\section*{Appendix: Charge-transfer energies and the long-range form of the empirical $\gamma$}

In INDO/S (intermediate neglect of differential overlap, spectroscopic parametrisation) with configuration interaction (CI) of single excitations, the energy needed to move an electron from a donor to an acceptor contains the two-centre repulsion integral $\gamma(R)$. The empirical form chosen for $\gamma$ therefore affects how the excitation energy depends on the distance $R$. The problems below derive this dependence and apply it to the transfer from oxygen to titanium in a model TiO$_6$ cluster, the structural unit of a model titanium oxide dielectric.

\paragraph{Conventions.} We write $k=e^2/(4\pi\varepsilon_0)$. Orbitals are real, and $(ij|kl)$ is the repulsion between the charge densities $ij$ and $kl$. Atom $B$ has core charge $Z_B$, valence population $P_B$ and net charge $q_B=Z_B-P_B$, all in units of $e$. Each pair of atoms has a single $\gamma_{AB}$; for titanium it is that of the $3d$ shell. Products of orbitals on two different atoms are dropped (zero differential overlap). For $\mu,\nu$ on atom $A$ and $\lambda,\sigma$ on another atom $B$,
\begin{equation}
(\mu\nu|\lambda\sigma)=\delta_{\mu\nu}\,\delta_{\lambda\sigma}\,\gamma_{AB}.
\label{zdo}
\end{equation}
The Mataga--Nishimoto--Weiss form is
\begin{equation}
\gamma_{W}(R)=\frac{fk}{R+a},\qquad a=\frac{2fk}{\gamma_{AA}+\gamma_{BB}},
\label{mnw}
\end{equation}
with a factor $f\ge 1$; the Mataga--Nishimoto form is the case $f=1$. The Ohno--Klopman form, with the Ohno choice of the length, is
\begin{equation}
\gamma_{O}(R)=\frac{k}{\sqrt{R^2+b^2}},\qquad b=\frac{2k}{\gamma_{AA}+\gamma_{BB}}.
\label{ok}
\end{equation}
Hence $a=fb$, and both forms equal $(\gamma_{AA}+\gamma_{BB})/2$ at $R=0$.

\subsection*{Problem 1. One transfer configuration}
A donor orbital $d$ holds two electrons and an acceptor orbital $a$ is empty. All other electrons stay in frozen closed shells. Express the energy of the singlet configuration $d\to a$, measured from the reference determinant, by orbital energies and repulsion integrals.

\textbf{Solution.} Let $h_d$ and $h_a$ be the one-electron energies, including the field of the frozen shells. Write $J=(dd|aa)$ and $K=(da|da)$. The reference energy, apart from a constant that cancels, is
\begin{equation}
E_0=2h_d+(dd|dd).
\end{equation}
The spatial part of the open-shell singlet is the symmetric combination $[d(1)a(2)+a(1)d(2)]/\sqrt2$. The two products have the same diagonal energy $h_d+h_a+J$ and are coupled by $K$, so
\begin{equation}
E_1=h_d+h_a+J+K.
\end{equation}
The closed-shell orbital energies are
\begin{equation}
\varepsilon_d=h_d+(dd|dd),\qquad \varepsilon_a=h_a+J+(J-K),
\end{equation}
because an electron in $a$ meets both electrons in $d$, and one of them has parallel spin. Eliminating $h_d$ and $h_a$ gives
\begin{equation}
E_1-E_0=\varepsilon_a-\varepsilon_d-(dd|aa)+2(da|da).
\label{single}
\end{equation}
The term $-(dd|aa)$ is the attraction between the electron in $a$ and the hole in $d$. It appears because $\varepsilon_a$ counts the repulsion by two electrons in $d$, while one remains after the transfer.

\subsection*{Problem 2. The CI matrix under zero differential overlap}
Let $d$ lie on a donor atom and $a$ on an acceptor atom at distance $R$, with no resonance integrals between different atoms. Show that the transfer configuration is an eigenstate of the singles CI, and find its energy.

\textbf{Solution.} The density $da$ is a product of orbitals on two atoms, so $K=0$. For the direct integral, expand $d=\sum_\mu c_{\mu}\chi_\mu$ and $a=\sum_\lambda c'_{\lambda}\chi_\lambda$. Equation~\eqref{zdo} and normalisation give
\begin{equation}
J=\sum_{\mu}c_{\mu}^2\sum_{\lambda}c_{\lambda}'^{\,2}\,\gamma(R)=\gamma(R).
\end{equation}
For canonical orbitals, the coupling between the singlet configurations $d\to a$ and $j\to b$ is
\begin{equation}
H_{da,jb}=2(da|jb)-(dj|ab),\qquad (j,b)\neq(d,a).
\end{equation}
The first integral vanishes because it contains the density $da$. The second vanishes unless $j$ lies on the donor atom and $b$ on the acceptor atom, since otherwise $dj$ or $ab$ is a two-atom product. In the remaining case \eqref{zdo} and the orthonormality of the orbitals on each atom give
\begin{equation}
(dj|ab)=\delta_{dj}\,\delta_{ab}\,\gamma(R),
\end{equation}
which is zero for two different configurations. The singles CI therefore leaves the configuration unmixed, with the energy
\begin{equation}
E_{CT}=\varepsilon_a-\varepsilon_d-\gamma(R).
\label{ct}
\end{equation}

\subsection*{Problem 3. Ionisation energy, electron affinity and net charges}
The orbital energies in \eqref{ct} belong to atoms that feel each other's charges. Replace them by the Koopmans values $I_D$ and $A_A$ of the isolated donor and acceptor, each in its reference charge state. When does $E_{CT}=I_D-A_A-\gamma(R)$ hold?

\textbf{Solution.} Without bond orders between atoms, the other atoms enter the Fock matrix of atom $X$ through a common shift of its diagonal,
\begin{equation}
\sum_{B\ne X}(P_B-Z_B)\gamma_{XB}=-V_X,\qquad V_X=\sum_{B\neq X}q_B\gamma_{XB}.
\end{equation}
The isolated atoms have $\varepsilon_d=-I_D$ and $\varepsilon_a=-A_A$. In the assembly these become
\begin{equation}
\varepsilon_d=-I_D-V_D,\qquad \varepsilon_a=-A_A-V_A,
\end{equation}
where the subscripts of $V$ denote the donor and the acceptor atom. Equation~\eqref{ct} turns into
\begin{equation}
E_{CT}=I_D-A_A+V_D-V_A-\gamma(R).
\label{site}
\end{equation}
For a donor and an acceptor alone, $V_D=q_A\gamma(R)$ and $V_A=q_D\gamma(R)$, so that
\begin{equation}
E_{CT}=I_D-A_A+(q_A-q_D-1)\,\gamma(R).
\label{charged}
\end{equation}
The same factor follows from the charges before and after the transfer, since $(q_D+1)(q_A-1)-q_Dq_A=q_A-q_D-1$. The pair thus obeys
\begin{equation}
E_{CT}=I_D-A_A-\gamma(R)\qquad\text{for } q_A=q_D,
\label{neutral}
\end{equation}
which includes two neutral atoms. For other charges the attraction $-\gamma(R)$ still stands next to the orbital gap in \eqref{ct}, but the gap itself varies with $R$.

\subsection*{Problem 4. Expansion at large distance}
Expand \eqref{mnw} and \eqref{ok} in $1/R$ to the first correction, with a remainder for each.

\textbf{Solution.} For the first form, two steps of polynomial division give the identity
\begin{equation}
\gamma_W=\frac{fk}{R}-\frac{fka}{R^2}+\frac{fka^2}{R^2(R+a)}.
\label{expw}
\end{equation}
The last term is positive and smaller than $fka^2/R^3$. The full series is geometric in $-a/R$ and converges for $R>a$.

For the second form put $x=b^2/R^2$. Taylor's theorem gives, with some $\xi$ between 0 and $x$,
\begin{equation}
(1+x)^{-1/2}=1-\frac{x}{2}+\frac{3x^2}{8}(1+\xi)^{-5/2}.
\end{equation}
Multiplication by $k/R$ yields
\begin{equation}
\gamma_O=\frac{k}{R}-\frac{kb^2}{2R^3}+\rho,\qquad 0<\rho<\frac{3kb^4}{8R^5}.
\label{expo}
\end{equation}
This form depends on $R^2$ under the root, so it has no term in $1/R^2$.

For a pair with equal charges, \eqref{neutral} now reads
\begin{equation}
E_{CT}=I_D-A_A-\frac{fk}{R}+\frac{fka}{R^2}-\dots
\end{equation}
with Mataga--Nishimoto--Weiss integrals, and
\begin{equation}
E_{CT}=I_D-A_A-\frac{k}{R}+\frac{kb^2}{2R^3}-\dots
\end{equation}
with Ohno--Klopman integrals. Both reach the limit $I_D-A_A$ for every $f$. The choice of $f$ decides the coefficient with which the limit is approached.

\subsection*{Problem 5. Approach to the Coulomb law}
Two spherical unit charge densities that do not overlap repel each other with the energy $k/R$, by Newton's shell theorem. Compare both forms of $\gamma$ with this law. (a) Which $f$ gives the correct leading term? (b) For $f=1$, at what distance does the relative shortfall drop to $\tau$? (c) What happens for $f>1$?

\textbf{Solution.} (a) The ratio to the Coulomb law is
\begin{equation}
\frac{R\gamma_W}{k}=\frac{fR}{R+a}\;\longrightarrow\; f\qquad(R\to\infty),
\end{equation}
so the leading term is correct if and only if $f=1$. The corresponding ratio for $\gamma_O$ tends to 1.

(b) For $f=1$ we have $a=b$. Setting each ratio equal to $1-\tau$ and solving for $R$ gives
\begin{equation}
R_W=b\,\frac{1-\tau}{\tau},\qquad
R_O=b\,\frac{1-\tau}{\sqrt{1-(1-\tau)^2}}.
\label{tol}
\end{equation}
For small $\tau$ these distances grow as $b/\tau$ and $b/\sqrt{2\tau}$. At $\tau=$ 0.01 they are 99 $b$ and 7.02 $b$. The Mataga--Nishimoto form thus has the correct leading term but approaches it slowly, because its first correction falls by one power of $R$ relative to the leading term, against two powers for Ohno--Klopman.

(c) The deviation from the Coulomb law is
\begin{equation}
\gamma_W-\frac{k}{R}=k\,\frac{(f-1)R-a}{R(R+a)}.
\label{dev}
\end{equation}
It is negative at short distance, vanishes at
\begin{equation}
R_c=\frac{a}{f-1},
\label{cross}
\end{equation}
and is positive beyond. Its derivative vanishes where $fR^2=(R+a)^2$, that is at
\begin{equation}
R_m=\frac{a}{\sqrt f-1}.
\end{equation}
There $R_m+a=\sqrt f\,R_m$, and the excess is
\begin{equation}
\gamma_W(R_m)-\frac{k}{R_m}=\frac{k(\sqrt f-1)}{R_m}=\frac{k(\sqrt f-1)^2}{a}.
\label{max}
\end{equation}
This is the maximum, since the deviation is zero at $R_c$, positive beyond it and zero again at infinity, with a single stationary point. At larger distances the excess decays as $(f-1)k/R$, while its ratio to $k/R$ tends to the constant $f-1$.

\subsection*{Problem 6. The geometry of TiO$_6$}
A titanium atom of charge $q_M$ sits at the centre of a regular octahedron of six oxygen atoms of charge $q_L$, all at distance $R$. Resonance integrals and bond orders between atoms are set to zero. (a) Find the electron--hole attraction when the hole is spread over the oxygen atoms. (b) Find the leading dependence of $E_{CT}$ on $R$ when all six distances are stretched together.

\textbf{Solution.} (a) Let $\phi_i=\sum_\mu c_{\mu i}\chi_\mu$ be orthonormal ligand orbitals, with $\mu$ running over the orbitals of all six oxygen atoms, and let $a,b$ now denote titanium $3d$ orbitals. Since every oxygen atom has the same distance to titanium,
\begin{equation}
(\phi_i\phi_j|ab)=\delta_{ab}\sum_\mu c_{\mu i}c_{\mu j}\,\gamma(R)=\delta_{ij}\,\delta_{ab}\,\gamma(R).
\label{lig}
\end{equation}
The electron--hole attraction is $-\gamma(R)$ times the unit matrix. A hole on one oxygen atom and a hole in any symmetry-adapted combination are attracted equally, so \eqref{ct} holds for each of them.

(b) An oxygen atom has four oxygen neighbours at $\sqrt2R$ and one at $2R$. The site potentials are
\begin{equation}
V_M=6q_L\gamma(R),\qquad
V_L=q_M\gamma(R)+q_L\left[4\gamma(\sqrt2R)+\gamma(2R)\right],
\end{equation}
where the oxygen--oxygen integrals have their own lengths $a$ or $b$. Inserting them into \eqref{site} gives
\begin{equation}
E_{CT}=I_D-A_A+(q_M-6q_L-1)\gamma(R)+q_L\left[4\gamma(\sqrt2R)+\gamma(2R)\right].
\label{cluster}
\end{equation}
With the leading term $fk/R$ of every $\gamma$ this becomes
\begin{equation}
E_{CT}\simeq I_D-A_A+C\,\frac{fk}{R},\qquad
C=q_M-\left(\tfrac{11}{2}-2\sqrt2\right)q_L-1.
\label{C}
\end{equation}
The Ohno--Klopman result follows with $f=1$. Neutral atoms have $C=-1$, the law of a separating electron--hole pair. The formal charges $q_M=$ 4 and $q_L=$ −2 give $C=$ 8.34: the transfer now lowers the charges of oppositely charged ions, and the excitation energy falls as the cluster is stretched. The error of the leading term, $(f-1)Ck/R$, is multiplied by the same $C$.

\subsection*{Problem 7. Oxygen-to-titanium transfer in numbers}
Take a model TiO$_6$ cluster with the following assumed parameters: one-centre integrals of 13 eV for oxygen and 7 eV for titanium, a Weiss factor $f=$ 1.2, a Ti--O distance of 2.0 \AA, and an orbital gap $\varepsilon_a-\varepsilon_d$ of 9 eV. The gap is held the same for all forms of $\gamma$, and donor and acceptor orbitals are pure ligand and pure metal orbitals. Find the singlet excitation energy for each form, test the two-term expansions at this distance, and follow $\gamma$ to larger separations.

\textbf{Solution.} The lengths in \eqref{mnw} and \eqref{ok} are $a=$ 1.73 \AA{} and $b=$ 1.44 \AA. By \eqref{lig} the electron--hole attraction is $\gamma(R)$ for every ligand orbital, and \eqref{ct} gives the excitation energies:

\begin{center}
\begin{tabular}{lcc}
\hline
Form of $\gamma$ & $\gamma$ (eV) & $E_{CT}$ (eV)\\
\hline
Mataga--Nishimoto--Weiss & 4.64 & 4.36\\
Mataga--Nishimoto, $f=1$ & 4.19 & 4.81\\
Ohno--Klopman & 5.84 & 3.16\\
Point charges, $k/R$ & 7.20 & 1.80\\
\hline
\end{tabular}
\end{center}

At a fixed orbital gap, replacing the Weiss form by the Ohno--Klopman form lowers the excitation energy of the model by 1.21 eV.

The ratio $a/R$ is 0.864, so the series behind \eqref{expw} converges, but slowly. Its first two terms give 1.18 eV in place of 4.64 eV. The first two terms of \eqref{expo} give 5.33 eV in place of 5.84 eV. At the bond distance the closed forms \eqref{mnw} and \eqref{ok} are therefore used; the expansions describe distant pairs.

Such a pair is a hole on an oxygen atom of one cluster and an electron on the titanium atom of another, a distance $R$ away. With the same parameters the attraction, in eV, is:

\begin{center}
\begin{tabular}{ccccc}
\hline
$R$ (\AA) & Weiss & $f=1$ & Ohno--Klopman & $k/R$\\
\hline
10 & 1.473 & 1.259 & 1.425 & 1.440\\
20 & 0.7953 & 0.6716 & 0.7181 & 0.7200\\
40 & 0.4141 & 0.3475 & 0.3598 & 0.3600\\
\hline
\end{tabular}
\end{center}

By \eqref{cross} the Weiss form crosses the Coulomb law at 8.64 \AA. At the bond distance it binds the electron--hole pair too weakly compared with point charges, and in all three rows of the table too strongly. Its excess peaks at 18.1 \AA{} with 0.0759 eV, according to \eqref{max}. With $f=1$ the excess disappears, and a shortfall remains that decays as $kb/R^2$. The Ohno--Klopman shortfall decays as $kb^2/(2R^3)$.

The ratio $R\gamma/k$ of each form to the Coulomb law is plotted against the distance $R$ on a logarithmic scale, with the one-centre integrals held at 13 eV for oxygen and 7 eV for titanium, and with $f=$ 1.2 in the Weiss form. The Weiss curve crosses the Coulomb value at $R_c=$ 8.64 \AA{} and levels off towards $f$. The other two curves approach 1 from below, Ohno--Klopman at much shorter distances than the form with $f=1$.

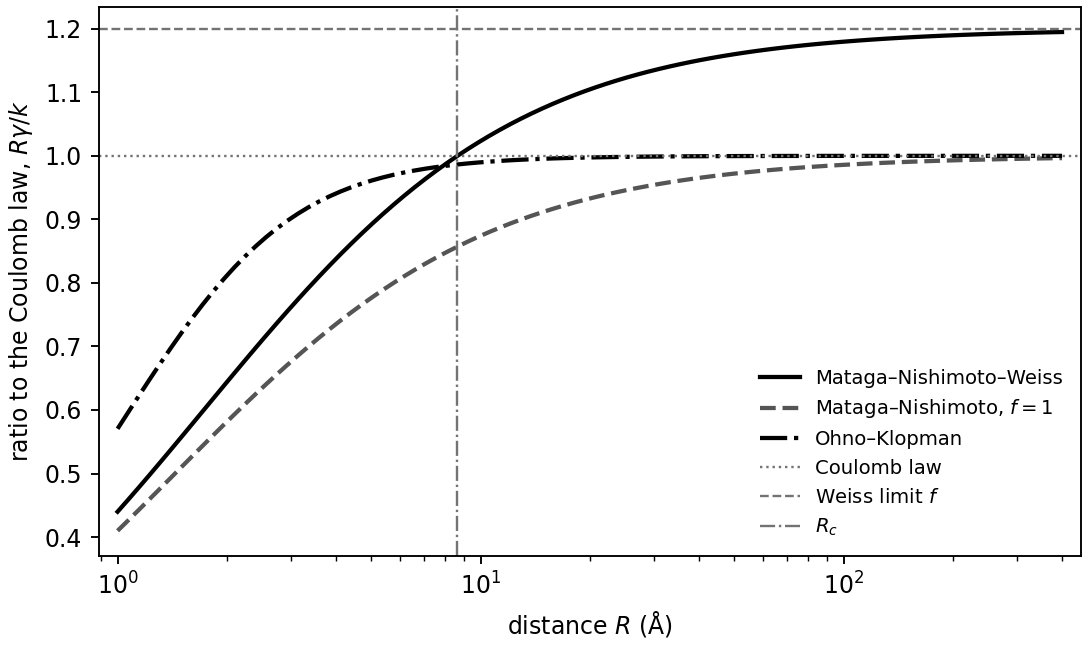

For the uniformly stretched cluster with formal charges, \eqref{C} multiplies the error in the leading term. At $R=$ 40 \AA{} the leading terms with the Weiss factor and with $f=1$ differ by 0.601 eV, compared with 0.0720 eV in magnitude for neutral atoms. The leading distance-dependent term of the model transfer energy at large $R$, $Cfk/R$, thus contains two separate factors: $C$, which depends on the net charges, and $f$, which depends on the form of $\gamma$. This term equals $-k/R$ if $Cf=-1$, as for neutral atoms with $f=1$.